\textbf{Lecturer.} Write $H=F+V$, normal-ordered about a real canonical Hartree--Fock determinant $|0\rangle$. From converged CCSDT amplitudes $T=T_1+T_2+T_3$, define
\begin{equation}
D_4T_4|0\rangle=P_4\left([V,T_3]+\tfrac12[[V,T_2],T_2]\right)|0\rangle ,
\end{equation}
where $P_4$ projects on quadruples and $D_4$ is occupied minus virtual orbital energies. The corrections are
\begin{equation}
\delta_{[Q]}=\langle0|T_2^\dagger VT_4|0\rangle,\qquad
\delta_{(Q)}=\delta_{[Q]}+\langle0|T_3^\dagger VT_4|0\rangle .
\end{equation}
Since $T_2,T_3,T_4$ start at orders one, two and three in $V$, these terms start at orders five and six. With $o$ occupied and $v>o$ virtual orbitals, each of the $o^4v^4$ amplitudes needs one-index sums over intermediates, costing $o^4v^5$.

\textbf{Student.} Why should $T_3^\dagger$ appear?

\textbf{Lecturer.} Partition $\bar H=e^{-T}He^{T}$ between quadruples and lower ranks. The coupling $P_4\bar H|0\rangle$ begins with the source above. The return coupling is $\langle0|(1+\Lambda)\bar HP_4$, where $\langle0|(1+\Lambda)$ is the left CCSDT eigenvector. Keep just $V$ there. It lowers the rank by at most two, leaving
\begin{equation}
\delta_\Lambda=\langle0|(\Lambda_2+\Lambda_3)VT_4|0\rangle .
\end{equation}
This defines CCSDT(Q)$_\Lambda$; the leading-order replacement $\Lambda_n\to T_n^\dagger$ gives (Q).

\textbf{Student.} Can I check that without computing C$_2$ in cc-pVDZ?

\textbf{Lecturer.} Quadruples need four electrons, so assume four. Electron $p$ has an occupied spin orbital $i_p$ at zero energy and a virtual $a_p$ at $\Delta$, our energy unit. Electron 2 has another virtual, $c$, at $\Delta$. With $X_p=a_p^\dagger i_p$, $n_p=a_p^\dagger a_p$, $Z=c^\dagger a_2$, $A=X_1X_2$, $B=X_3X_4$ and $g>0$, take
\begin{equation}
V=g\left(A+B+ZX_3+Z^\dagger X_4+\text{h.c.}\right)+g\,n_2n_3 .
\end{equation}
With the triple $C=X_1c^\dagger i_2X_3$, the states $(1,A,B,C,AB)|0\rangle$ span an invariant space:
\begin{equation}
H=\begin{pmatrix}0&g&g&0&0\\ g&2&0&g&g\\ g&0&2&0&g\\ 0&g&0&3&g\\ 0&g&g&g&4+g\end{pmatrix}.
\end{equation}
For $T=\alpha A+\beta B+\tau C$, the CCSDT energy is $E=g(\alpha+\beta)$, and the residuals must vanish:
\begin{equation}
\begin{aligned}
r_A&=g+2\alpha+g\tau-g\alpha^2,\\
r_B&=g+2\beta-g\beta^2,\\
r_C&=(3-E)\tau+g\alpha(1+\beta).
\end{aligned}
\end{equation}

\textbf{Student.} Those are nonlinear.

\textbf{Lecturer.} But solvable. On the branch vanishing with $g$, $\beta=(1-\sqrt{1+g^2})/g$. Eliminating $\tau=-g\alpha(1+\beta)/(3-E)$ makes $x=g\alpha$ the lowest root of $x^3-3mx^2+kx+g^2d=0$, where $d=3-g\beta$, $m=(2+d)/3$ and $k=2d-g^2(2+\beta)$. With $\rho=\sqrt{m^2-k/3}$,
\begin{equation}
g\alpha=m-2\rho\cos\left[\frac13\arccos\frac{km-2m^3+g^2d}{2\rho^3}\right].
\end{equation}
Making $E+\sum_\mu\lambda_\mu r_\mu$ stationary gives the $\Lambda$ amplitudes:
\begin{equation}
\begin{aligned}
\lambda_A&=\frac{-g}{2-2g\alpha-g^2(1+\beta-\tau)/(3-E)},\\
\lambda_C&=\frac{-g\lambda_A}{3-E},\qquad
\lambda_B=-g\,\frac{1+\lambda_C(\alpha-\tau)}{2-2g\beta}.
\end{aligned}
\end{equation}
The two commutator terms give $g\tau$ and $g\alpha\beta$, and $D_4=-4$. Hence $T_4=t_4AB$, with
\begin{equation}
\begin{aligned}
t_4&=-g(\tau+\alpha\beta)/4, &\delta_{[Q]}&=g(\alpha+\beta)t_4,\\
\delta_{(Q)}&=g(\alpha+\beta+\tau)t_4, &\delta_\Lambda&=g(\lambda_A+\lambda_B+\lambda_C)t_4 .
\end{aligned}
\end{equation}

\textbf{Student.} Then (Q) is correct through sixth order?

\textbf{Lecturer.} No. Expand these and the lowest eigenvalue $E_{\rm FCI}$ of $H$ through $g^6$:
\begin{equation}
\begin{aligned}
E&\simeq-g^2+\tfrac16g^4+\tfrac1{24}g^5-\tfrac7{144}g^6,\\
E_{\rm FCI}-E&\simeq\tfrac5{48}g^5-\tfrac{25}{576}g^6,\\
\delta_{[Q]}&\simeq\tfrac5{48}g^5-\tfrac{12}{576}g^6,\\
\delta_{(Q)}\simeq\delta_\Lambda&\simeq\tfrac5{48}g^5-\tfrac{22}{576}g^6 .
\end{aligned}
\end{equation}
As counted, [Q] enters at fifth order, which it completes here, and the triples term enters at sixth. But $-g^6/192$ is missing.

\textbf{Student.} Where did it go?

\textbf{Lecturer.} Into the approximation of $T_4$. Including $qAB$ in $T$ adds $gq$ to each residual and imposes
\begin{equation}
(4+g-2E)q=-g(\tau+\alpha\beta-\beta\tau).
\end{equation}
Thus $q-t_4\simeq g^4/192$; multiplying by $g(\alpha+\beta)\simeq-g^2$ gives the missing term.

The expansion through $g^6$ can be checked against the unexpanded energies, whose distances from $E_{\rm FCI}$ are plotted against $g$ on logarithmic axes, in units of $\Delta$. At weak coupling the CCSDT error falls as $g^5$ and the three corrected errors as $g^6$. As $g$ decreases, (Q) and (Q)$_\Lambda$ approach the same straight line, the magnitude of the missing term, while [Q] stays above it.

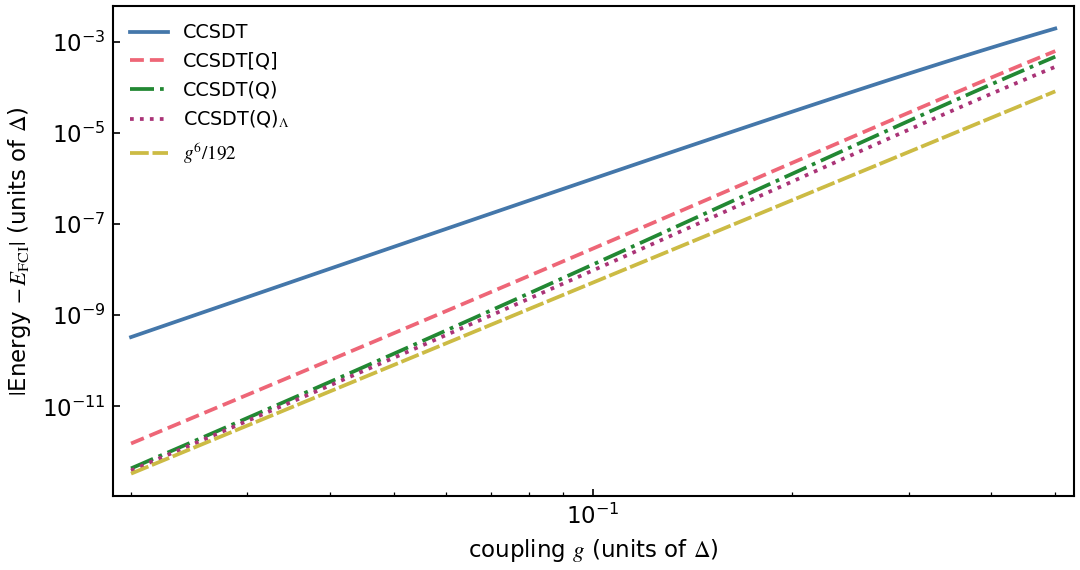

\textbf{Student.} And at finite coupling?

\textbf{Lecturer.} Assume $\Delta=10$ eV and $g=0.3$. Then $\alpha=-0.149$, $\beta=-0.147$, $\tau=0.0123$, $t_4=-0.00256$ and $E_{\rm FCI}=-0.88393$ eV. For these model parameters each step reduces the error's magnitude:

\begin{center}
\begin{tabular}{lr}
Method & Energy minus $E_{\rm FCI}$ (meV)\\ \hline
CCSDT & -1.990\\
CCSDT[Q] & 0.276\\
CCSDT(Q) & 0.182\\
CCSDT(Q)$_\Lambda$ & 0.117
\end{tabular}
\end{center}